\section*{Pairing in a degenerate shell: response of the spectrum and of the BCS error}

\subsection*{The model and the question}

A shell of orbital angular momentum $l$ holds up to $2\Omega$ electrons, where $\Omega=2l+1$. Group its states into $\Omega$ pair levels: level $m$, with $m=-l,\dots,l$, consists of the state $(m,\uparrow)$ and its time-reversed partner $(-m,\downarrow)$. We give all these states the same energy, choose it as zero, and treat the other shells as inert. The $N$ electrons of the shell attract each other by an instantaneous interaction that carries a pair from any level to any level with one amplitude $g>0$:
\begin{equation}\label{eq:H}
H=-gS_+S_-,\qquad S_\pm=\sum_m t_m^\pm,\qquad
t_m^+=(t_m^-)^\dagger=(-1)^m c^\dagger_{m\uparrow}c^\dagger_{-m\downarrow}.
\end{equation}
Here $c^\dagger$ creates an electron, and $\hat n=c^\dagger c$ counts it. The temperature is zero.

The reference case is a model of a spherical aluminium cluster of 16 atoms. We assume that each atom gives 3 electrons, that 40 electrons fill closed shells, and that the rest occupy a 1g shell, with $l=4$ and $\Omega=9$. This shell then holds $N=8$ electrons. The coupling is assumed to be $g=2$ meV. All numbers below belong to this model.

We follow the ground-state energy $E_0$, the energy $W$ needed to break a pair, and the error $D$ of the BCS approximation to $E_0$. In which direction, and by how much, does the shell respond when we strengthen the coupling, add pairs, add one electron, enlarge the shell, apply a magnetic field, or split the levels? At each stop, write down your prediction before reading on.

\subsection*{The spectrum}

Define $t_m^z=(\hat n_{m\uparrow}+\hat n_{-m\downarrow}-1)/2$. The fermion anticommutation rules give $[t_m^+,t_m^-]=2t_m^z$ and $[t_m^z,t_m^\pm]=\pm t_m^\pm$, and operators of different levels commute. An empty level is therefore a quasispin $1/2$ pointing down, and a full level is one pointing up. A level with one electron is annihilated by all three operators, and we call it blocked.

With $b$ blocked levels, the other $\Omega-b$ quasispins add up to a total $S=(\Omega-b)/2$, or less by a whole number. Define the seniority $s$ through $S$, and note that $N$ fixes $S_z=\sum_m t_m^z$:
\begin{equation}\label{eq:S}
S=\frac{\Omega-s}{2},\qquad S_z=\frac{N-\Omega}{2}.
\end{equation}
Thus $s=b,b+2,\dots$ has the parity of $N$, and $|S_z|\le S$ requires $s\le\min(N,2\Omega-N)$.

\paragraph{Predict.} At fixed $N$, which seniority lies lowest? Does the spacing between successive seniorities depend on $N$?

\paragraph{Answer.} The identity $S_+S_-=S(S+1)-S_z(S_z-1)$ separates $H$ into a term that depends on $s$ and a term that depends on $N$. The largest $S$, hence the smallest $s$, lies lowest, and $N$ drops out of the spacings. Inserting \eqref{eq:S} gives
\begin{equation}\label{eq:E}
E(N,s)=-\frac g4\,(N-s)(2\Omega-N-s+2).
\end{equation}
For even $N=2n$ the ground state has $s=0$. It is proportional to $S_+^n|0\rangle$, where $|0\rangle$ is the empty shell, so it contains every placement of the $n$ pairs with equal amplitude. Its energy is
\begin{equation}\label{eq:E0}
E_0=-g\,n(\Omega-n+1).
\end{equation}
This formula counts moves: each of the $n$ pairs can stay where it is or go to one of the $\Omega-n$ empty levels, and each move contributes $-g$.

Breaking a pair means raising $s$ by 2, which by \eqref{eq:E} costs $g(\Omega-s)$. The ground state has $s=0$ for even $N$ and $s=1$ for odd $N$, so
\begin{equation}\label{eq:W}
W=\begin{cases}
g\Omega, & N\text{ even},\ 2\le N\le 2\Omega-2,\\
g(\Omega-1), & N\text{ odd},\ 3\le N\le 2\Omega-3.
\end{cases}
\end{equation}
Outside these ranges the shell has no state of higher seniority.

\subsection*{The error of BCS}

For even $N$ take the BCS state with the same real amplitudes in every level, and fix its mean electron number at $N$:
\begin{equation}\label{eq:bcs}
|\mathrm{BCS}\rangle=\prod_m\left(u+v\,t_m^+\right)|0\rangle,\qquad
v^2=1-u^2=\frac{N}{2\Omega}.
\end{equation}
We define $E_{\rm BCS}$ as the full expectation value of $H$, including the terms in which a pair stays in its level.

\paragraph{Predict.} The state \eqref{eq:bcs} mixes different electron numbers, so the variational principle at fixed $N$ does not settle the sign of $D=E_{\rm BCS}-E_0$. What does?

\paragraph{Answer.} All quasispins in \eqref{eq:bcs} are parallel, so the state has $S=\Omega/2$. It is a superposition of the $s=0$ ground states of different pair numbers. Each level is full with probability $v^2$, independently of the others, so the pair number has mean $n$ and variance $\Omega u^2v^2$. The energy \eqref{eq:E0} is a parabola in the pair number with quadratic term $+gn^2$. Its average exceeds its value at the mean by $g$ times the variance. We expect $D=g\Omega u^2v^2$, which is positive for a partly filled shell.

For the direct calculation, $\langle t_m^+t_{m'}^-\rangle$ equals $u^2v^2$ for $m\ne m'$ and $v^2$ for $m=m'$. Hence
\begin{equation}\label{eq:Ebcs}
E_{\rm BCS}=-g\left[\Omega(\Omega-1)u^2v^2+\Omega v^2\right]
=-g\left[\frac N2\left(\Omega-\frac N2\right)+\frac{N^2}{4\Omega}\right].
\end{equation}
Subtracting \eqref{eq:E0} confirms the expectation and gives the relative error $\eta$:
\begin{equation}\label{eq:D}
D=g\,\frac{n(\Omega-n)}{\Omega},\qquad
\eta=\frac{D}{|E_0|}=\frac1\Omega\cdot\frac{\Omega-n}{\Omega-n+1}.
\end{equation}
For $1\le n\le\Omega-1$ the second factor of $\eta$ is at least $1/2$ and less than 1, so $1/(2\Omega)\le\eta<1/\Omega$.

In the reference case $n=4$, and each pair has 6 moves. We find $E_0=-48$ meV and $E_{\rm BCS}=-43.6$ meV, so that $D=4.44$ meV and $\eta=9.26\,\%$. Breaking a pair costs $W=18$ meV. Each change below starts from this case.

\subsection*{Change 1: a stronger coupling}

\paragraph{Predict.} Raise $g$ to an assumed 2.5 meV. Does BCS become more accurate?

\paragraph{Reasoning.} The coupling is the single energy scale of \eqref{eq:H}. Changing it multiplies $H$ by a number and leaves the eigenstates as they were. The state \eqref{eq:bcs} does not contain $g$ either. So $|E_0|$, $W$ and $D$ should all grow by 25\,\%, and their ratios should stay fixed.

\paragraph{Calculation.} Equations \eqref{eq:E0}, \eqref{eq:W} and \eqref{eq:D} give $E_0=-60$ meV, $W=22.5$ meV and $D=5.56$ meV. The absolute error has grown, and the relative error remains 9.26\,\%.

\subsection*{Change 2: more pairs}

\paragraph{Predict.} Keep $g$ and the shell fixed. First add two electrons, so that $N=10$. Then consider instead two more atoms, so that $N=14$. Does the binding $|E_0|$ grow in both cases? What happens to $W$ and $D$?

\paragraph{Reasoning.} A new pair brings its own moves, but it takes one empty level away from every other pair. The product $n(\Omega-n+1)$ is largest at $n=(\Omega+1)/2=5$. Going from $n=4$ to $n=5$ reaches this maximum, so the binding grows. The value $n=7$ lies farther from the maximum than $n=4$, so there the binding is smaller. Both numbers $N$ are even and within the range of \eqref{eq:W}, so $W$ stays fixed.

The error $D$ follows the variance of the pair number, which is symmetric about half filling, $n=9/2$. It should be the same for $n=4$ and $n=5$, and smaller for $n=7$. The relative error should fall in both cases, since its second factor in \eqref{eq:D} decreases as the empty levels are used up.

\paragraph{Calculation.} From \eqref{eq:E}, one more pair changes the energy by
\begin{equation}\label{eq:add}
E(N+2,0)-E(N,0)=-g(\Omega-N).
\end{equation}
The steps from $N=8$ to $N=14$ are therefore $-g$, $+g$ and $+3g$. For $N=10$ we obtain $E_0=-50$ meV, $D=4.44$ meV and $\eta=8.89\,\%$. For $N=14$ we obtain $E_0=-42$ meV, $D=3.11$ meV and $\eta=7.41\,\%$. In both cases $W=18$ meV.

\subsection*{Change 3: one more electron}

\paragraph{Predict.} Two added electrons lowered the energy by $g$. Does one added electron lower it by $g/2$?

\paragraph{Reasoning.} The odd electron has no partner and makes no moves. It blocks a level, so each of the four pairs loses one of its six moves. The energy should rise by $4g$, which is one sixth of the binding. The pairs now live in a shell of $\Omega-1$ levels, so $W$ should fall by $g$.

For BCS we put the odd electron in a definite state and use \eqref{eq:bcs} for the pairs in the remaining levels. Then \eqref{eq:D} holds with $\Omega-1$ in place of $\Omega$. The first factor of $\eta$ grows by the ratio $9/8$, while the second falls from $5/6$ to $4/5$. The first change is the larger, so $\eta$ should rise.

\paragraph{Calculation.} Equation \eqref{eq:E} gives $E(2n+1,1)=-gn(\Omega-n)$, which is −40 meV for $N=9$. Further, $W=16$ meV, $D=4$ meV and $\eta=10\,\%$. The odd system lies above the mean of its even neighbours by
\begin{equation}\label{eq:odd}
E(2n+1,1)-\frac{E(2n,0)+E(2n+2,0)}{2}=\frac{g\Omega}{2}.
\end{equation}
This odd--even staggering, here 9 meV, is independent of $n$ and equals half the pair-breaking energy of the even system.

\subsection*{Change 4: a larger shell}

\paragraph{Predict.} Put the same eight electrons in a shell with $l=5$, so that $\Omega=11$. Do the absolute and relative errors move in the same direction? Answer first for fixed $g$, then for fixed $g\Omega$.

\paragraph{Reasoning.} At fixed $g$ each pair has eight moves in place of six, so the binding grows by one third, and $W$ grows by $2g$. The error $D=gn(1-n/\Omega)$ grows as well. In $\eta$, the first factor shrinks by the ratio $9/11$, which outweighs the rise of the second from $5/6$ to $7/8$. The two errors should move in opposite directions.

At fixed $W=g\Omega$ it is useful to write \eqref{eq:E0} and \eqref{eq:D} in terms of the filling $v^2=n/\Omega$:
\begin{equation}\label{eq:scale}
E_0=-Wv^2\left(\Omega u^2+1\right),\qquad D=Wu^2v^2.
\end{equation}
The filling moves from $4/9$ to $4/11$, away from one half, so $D$ should now fall. By Change 1, $\eta$ is the same under both conditions.

\paragraph{Calculation.} At fixed $g$ we find $E_0=-64$ meV, $W=22$ meV, $D=5.09$ meV and $\eta=7.95\,\%$. At fixed $g\Omega$ the coupling becomes 1.64 meV, giving $E_0=-52.4$ meV and $D=4.17$ meV, with the same $\eta$.

Equation \eqref{eq:scale} also explains the order $1/\Omega$ of the relative error. If the shell is enlarged at fixed $W$ and fixed filling, the binding grows linearly with $\Omega$, while $D$ stays constant.

\subsection*{Change 5: a magnetic field}

Apply a field $B>0$ along the quantisation axis. We extend the model by the coupling linear in $B$ to the orbital and spin moments, with a spin gyromagnetic factor of 2 and the Bohr magneton $\mu_B$:
\begin{equation}\label{eq:Z}
H_Z=\mu_BB\sum_m(m+1)\left(\hat n_{m\uparrow}-\hat n_{-m\downarrow}\right).
\end{equation}

\paragraph{Predict.} Which of $E_0$, $D$ and $W$ respond to a weak field? At what field does the paired state cease to be the ground state?

\paragraph{Reasoning.} The two states of a level shift by opposite amounts, so empty and full levels do not feel the field. Hence $H_Z$ commutes with every $t_m^\pm$ and with $H$. Neither the $s=0$ state nor the BCS state has blocked levels, so $E_0$ and $D$ do not change.

A blocked level can gain $|m+1|\mu_BB$. For $l=4$ the values of $|m+1|$, in descending order, are $5,4,3,3,2,2,1,1,0$. A broken pair can gain at most $(5+4)\mu_BB$. We expect $W$ to fall linearly and to vanish at $B=g\Omega/(9\mu_B)$, unless a state with more broken pairs comes down first.

\paragraph{Calculation.} A state of seniority $s$ has at most $s$ blocked levels. Its largest gain is $M_s\mu_BB$, where $M_s$ is the sum of the first $s$ numbers in the list. By \eqref{eq:E}, the lowest state of even seniority $s$ lies above the paired state by
\begin{equation}\label{eq:cross}
C_s-M_s\mu_BB,\qquad C_s=\frac g4\,s(2\Omega-s+2).
\end{equation}
It crosses the paired state at $B_s=C_s/(M_s\mu_B)$:
\begin{center}
\begin{tabular}{cccc}
$s$ & $C_s$ (meV) & $M_s$ & $B_s$ (T)\\ \hline
2 & 18 & 9 & 34.6\\
4 & 32 & 15 & 36.9\\
6 & 42 & 19 & 38.2\\
8 & 48 & 21 & 39.5
\end{tabular}
\end{center}
The state with $s=2$ crosses first, at 34.6 T. It is the lowest excitation both at zero field and at $B_2$, and the energies are linear in $B$, so it is the lowest in between. At 10 T the pair-breaking energy has fallen from 18 meV to 12.8 meV, with $E_0$ and $D$ unchanged.

The comparison of seniorities in \eqref{eq:cross} is plotted against $B$ for the reference shell, with $N=8$ and $g=2$ meV: each line is the lowest state of one seniority, measured from the paired state. States with more broken pairs start higher and fall faster, so all four lines reach zero between 34.6 T and 39.5 T. The line $s=2$ gets there first, and up to $B_2$ its height is the pair-breaking energy $W$.

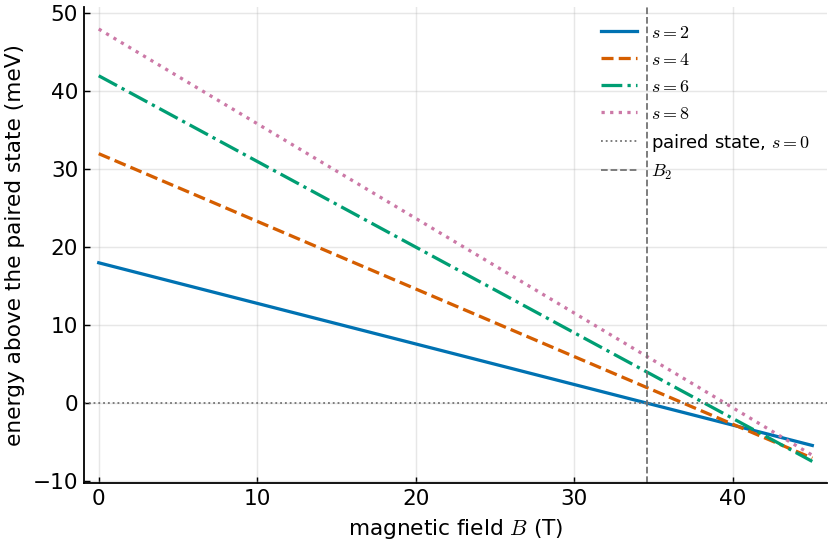

\subsection*{Change 6: a split shell}

Return to zero field and give both states of level $m$ an energy $\epsilon_m$, keeping the mean at zero:
\begin{equation}\label{eq:V}
V=\sum_m\epsilon_m\left(\hat n_{m\uparrow}+\hat n_{-m\downarrow}\right)=2\sum_m\epsilon_mt_m^z,\qquad \sum_m\epsilon_m=0.
\end{equation}
As an example, raise the four levels with $|m|\ge3$ by $5\delta/9$ and lower the other five by $4\delta/9$, with an assumed splitting $\delta=4$ meV.

\paragraph{Predict.} Does $E_0$ rise or fall, and with which power of $\delta$? Does a stronger coupling make the shift larger or smaller?

\paragraph{Reasoning.} All levels are equally occupied in the ground state, so $\langle V\rangle=0$ and the first-order shift vanishes. The second-order shift of a ground state cannot be positive. The excitation energies in its denominator are proportional to $g$, so we expect a lowering proportional to $\delta^2/g$.

\paragraph{Calculation.} The operator $t_m^z$ acts on one quasispin and leaves the others coupled to $(\Omega-1)/2$. Applied to the ground state, it therefore produces $S=\Omega/2$ or $S=\Omega/2-1$. The first part is the ground state itself, and it cancels in $V$ because $\langle V\rangle=0$. Every intermediate state thus has $s=2$, and the second-order shift is $-\langle V^2\rangle/(g\Omega)$.

In the ground state a given level is full with probability $n/\Omega$, and two given levels are both full with probability $n(n-1)/[\Omega(\Omega-1)]$. Using $\sum_{m\ne m'}\epsilon_m\epsilon_{m'}=-\sum_m\epsilon_m^2$, we obtain
\begin{equation}\label{eq:second}
\langle V^2\rangle=\frac{4n(\Omega-n)}{\Omega(\Omega-1)}\sum_m\epsilon_m^2,\qquad
\Delta E_0=-\frac{4u^2v^2}{g(\Omega-1)}\sum_m\epsilon_m^2,
\end{equation}
where $u^2v^2=n(\Omega-n)/\Omega^2$. In the example $\sum_m\epsilon_m^2=20\delta^2/9$, and $\Delta E_0=-2.19$ meV.

We can check this by diagonalisation. The operator $H+V$ conserves the total quasispins of the upper and lower groups, which are 2 and $5/2$ in the ground state. Let $|k\rangle$ have $k=0,\dots,4$ pairs in the upper group. Adding a pair to a group of $\omega$ levels that holds $p$ pairs has the amplitude $\sqrt{(p+1)(\omega-p)}$, so
\begin{equation}\label{eq:matrix}
\begin{aligned}
\langle k|H+V|k\rangle&=-g\left[k(5-k)+(4-k)(k+2)\right]+2\delta\left(k-\tfrac{16}{9}\right),\\
\langle k+1|H+V|k\rangle&=-g\,(4-k)\sqrt{(k+1)(k+2)}.
\end{aligned}
\end{equation}
The lowest eigenvalue of this symmetric matrix lies 2.18 meV below $E_0$, and \eqref{eq:second} agrees with this shift to 0.7\,\%. States outside this block lie no lower than $E_0+W-4N\delta/9$, which exceeds $E_0$ here, so the eigenvalue found is the ground-state energy.

\paragraph{Predict.} Let the BCS amplitudes adjust from level to level. Does BCS gain more or less energy from the splitting than \eqref{eq:second}?

\paragraph{Answer.} Put $v_m^2=1-u_m^2=v^2+d_m$, with $\sum_md_m=0$ to keep the mean electron number. The expectation value of $H+V$ is $2\sum_m\epsilon_mv_m^2-g[(\sum_mu_mv_m)^2+\sum_mv_m^4]$. The quadratic term of $u_mv_m$ is $-d_m^2/(8u^3v^3)$, and the linear terms cancel in the sum. To second order the energy therefore changes by
\begin{equation}\label{eq:expand}
2\sum_m\epsilon_md_m+g\left(\frac{\Omega}{4u^2v^2}-1\right)\sum_md_m^2.
\end{equation}
The minimum has $d_m$ proportional to $-\epsilon_m$, which satisfies the constraint, and its value is
\begin{equation}\label{eq:ratio}
\Delta E_{\rm BCS}=-\frac{4u^2v^2}{g(\Omega-4u^2v^2)}\sum_m\epsilon_m^2
=\frac{\Omega-1}{\Omega-4u^2v^2}\,\Delta E_0.
\end{equation}
Since $4u^2v^2\le1$, with equality at half filling, BCS gains less energy than the ground state at any other partial filling, and the second-order change of $D$ is positive. In the reference case the ratio of the two shifts is 0.9985. BCS thus misses 9.26\,\% of the binding of this shell, but 0.15\,\% of its second-order response to the splitting.